Notes: how a zero-phonon line responds when I change one thing

Question. A narrow line has thermal width G and thermal shift D. What happens to each if I (1) double the temperature in the cold, (2) double it in the warm, (3) stiffen the lattice, (4) reverse and enlarge the coupling, or (5) move a nearby level? For each change I reason out sign and size first, then calculate.

Model

My system is a model of the ⁵D₀–⁷F₀ line of Eu³⁺ in Y₂O₃. Both levels have J = 0, so I treat each as a single state. The material parameters are assumed, and the results belong to the model.

The lattice has N atoms of mean mass m and 3N Debye modes with one sound speed v. The mode density is ρ(ω) = 9Nω²/ωD³ up to ωD, and kB·TD = ħωD. The strain at the ion is ε = Σ s_k(b_k + b_k†), with s_k² = ħω_k/(2Nmv²) and the phases absorbed into b_k. The excited level carries an extra energy V = κε² relative to the ground level. I take the shift to first order in κ and the width to second order. n is the Bose occupation.

Shift. D is the line energy minus its value at T = 0. The thermal part of ⟨V⟩ is 2κ Σ s_k² n_k, which gives

D = B (T/TD)⁴ K(TD/T), K(a) = ∫₀ᵃ x³/(eˣ − 1) dx, B = 9κħωD/(mv²).

Width. G is the full width at half maximum, in energy. At times long against the memory of V, the second-order cumulant gives G = (1/ħ) ∫ ⟨δV(t) δV(0)⟩ dt over all t, with δV = V − ⟨V⟩. Terms that create or destroy two phonons oscillate and integrate to zero. What remains is Raman scattering, 2κ Σ s_k s_k′ b_k† b_k′, where one phonon goes in and another of equal energy comes out. Hence

G = (8πκ²/ħ) ∫ ρ² s⁴ n(n + 1) dω = A (T/TD)⁷ J(TD/T),
J(a) = ∫₀ᵃ x⁶eˣ/(eˣ − 1)² dx, A = 2πB²/(kB·TD).

So A and B are tied together: one coupling κ sets both.

Limits. For T ≪ TD the integrals become constants, J → 720 ζ(6) and K → π⁴/15, so G ∝ T⁷ and D ∝ T⁴. For T ≫ TD, J → a⁵/5 and K → a³/3, so G ∝ T² and D ∝ T.

Starting point. I assume TD = 600 K and B = −5 meV, so the line shifts to the red on warming. This makes A = 3.04 meV.

At 15 K: G = 1.36 × 10⁻⁸ meV, D = −1.27 × 10⁻⁵ meV.
At 300 K: G = 0.121 meV, D = −0.368 meV.

Change 1: 15 K becomes 30 K

Reasoning. Both temperatures are far below TD, so the power laws of the cold limit apply. The width should grow by 2⁷ and the red shift by 2⁴.

Calculation. With the finite upper limits kept, the width grows by a factor 128.0 and the shift by 16.00. The prediction holds.

Change 2: 300 K becomes 600 K

Reasoning. I compare mode by mode. Let y = ħω/(2kB·T), with T the starting temperature. Doubling T multiplies n by eʸ + 1 and n(n + 1) by 4 cosh²(y/2). The factors for D and G are averages of these with positive weights. Here y runs from 0 to 1, so the width must grow by between 4 and 5.09, and the shift by between 2 and 3.72.

Calculation. The width grows by a factor 4.75 and the shift by 3.06. The same doubling that acted so strongly in the cold now has a much weaker effect.

Change 3: the sound speed rises by a factor r = 1.1

I hold κ, m and the atomic density fixed.

Reasoning. It is tempting to raise TD and leave A and B alone. But ωD ∝ v, so B ∝ ωD/v² ∝ 1/v and A ∝ B²/TD ∝ 1/v³. In the cold this gives G ∝ v⁻³·v⁻⁷ = v⁻¹⁰ and D ∝ v⁻¹·v⁻⁴ = v⁻⁵. In the hot limit it gives G ∝ v⁻⁵ and D ∝ v⁻². Both effects shrink, and the width shrinks more.

At 300 K the factors must lie between these limits. J and K grow with their upper limit, which keeps the factors above the cold values. J(a)/a⁵ and K(a)/a³ fall with a, which keeps them below the hot values.

Calculation.
At 15 K: width × 0.386, shift × 0.621.
At 300 K: width × 0.593, shift × 0.757.
With A and B wrongly held fixed, the cold width would have been multiplied by r⁻⁷ = 0.513.

Change 4: κ becomes −1.5 κ

Reasoning. D is linear in κ, so the red shift turns into a blue shift, larger by 1.5. G is quadratic in κ, so it cannot see the sign and grows by 2.25. These factors are the same at every temperature.

Calculation. At 300 K, D goes from −0.368 to 0.551 meV and G from 0.121 to 0.272 meV.

Change 5: a nearby level moves from δ to 2δ

I now add to the model a hypothetical level f at an assumed δ = 5 meV above the excited level, and I follow the width alone. A coupling cε between the two levels lets the ion absorb one phonon of energy δ. By Fermi's golden rule the loss rate W adds

ħW = P (δ/kB·TD)³ n(δ), P = 9πc²/(mv²), for δ < kB·TD.

I assume P = 1 meV and let the direct and Raman processes act independently, so their widths add.

Reasoning. A higher level needs a rarer phonon, which suggests a narrower line. But the factor δ³ pulls the other way, since there are more modes at 2δ and each strains the ion more. Doubling δ multiplies the direct width by 8/(eᶻ + 1), with z = δ/(kB·T). This exceeds 1 when eᶻ < 7, that is, when T > δ/(kB ln 7) = 29.8 K. So I expect narrowing at 15 K and broadening at 300 K. The Raman part does not change, so it dilutes the effect on the total width.

Calculation.
At 15 K: direct width × 0.164, total width × 0.164. The direct part starts more than a hundred times larger than the Raman part, so the total follows it.
At 300 K: direct width × 3.61, total width × 1.09. The Raman part is the larger one here, and the broadening is diluted.

The same move of one level therefore narrows the cold line and broadens the warm one.

The width with the level at 2δ is compared with the width with it at δ, for the direct part and for the total, as the temperature varies at fixed δ = 5 meV, P = 1 meV, TD = 600 K and B = −5 meV. Both ratios pass through 1 at 29.8 K. Above that the direct ratio keeps rising, while the total ratio goes through a maximum and falls back towards 1 as the Raman part takes over.

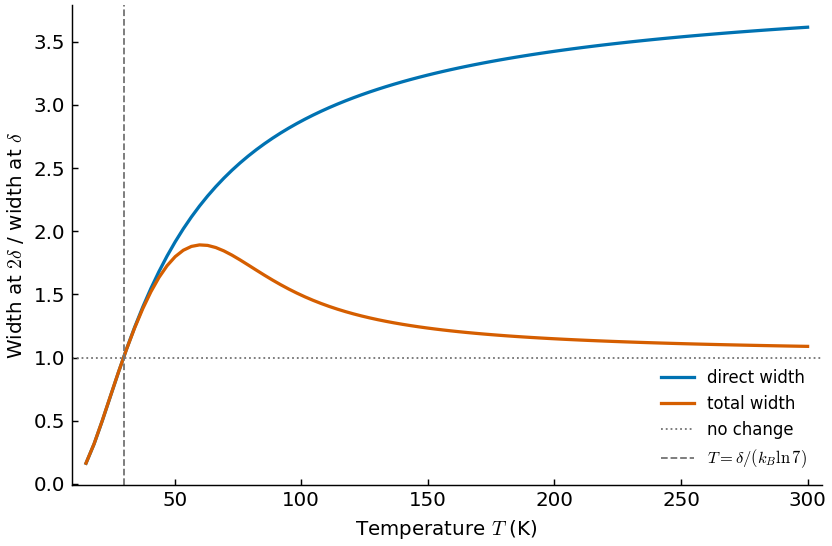

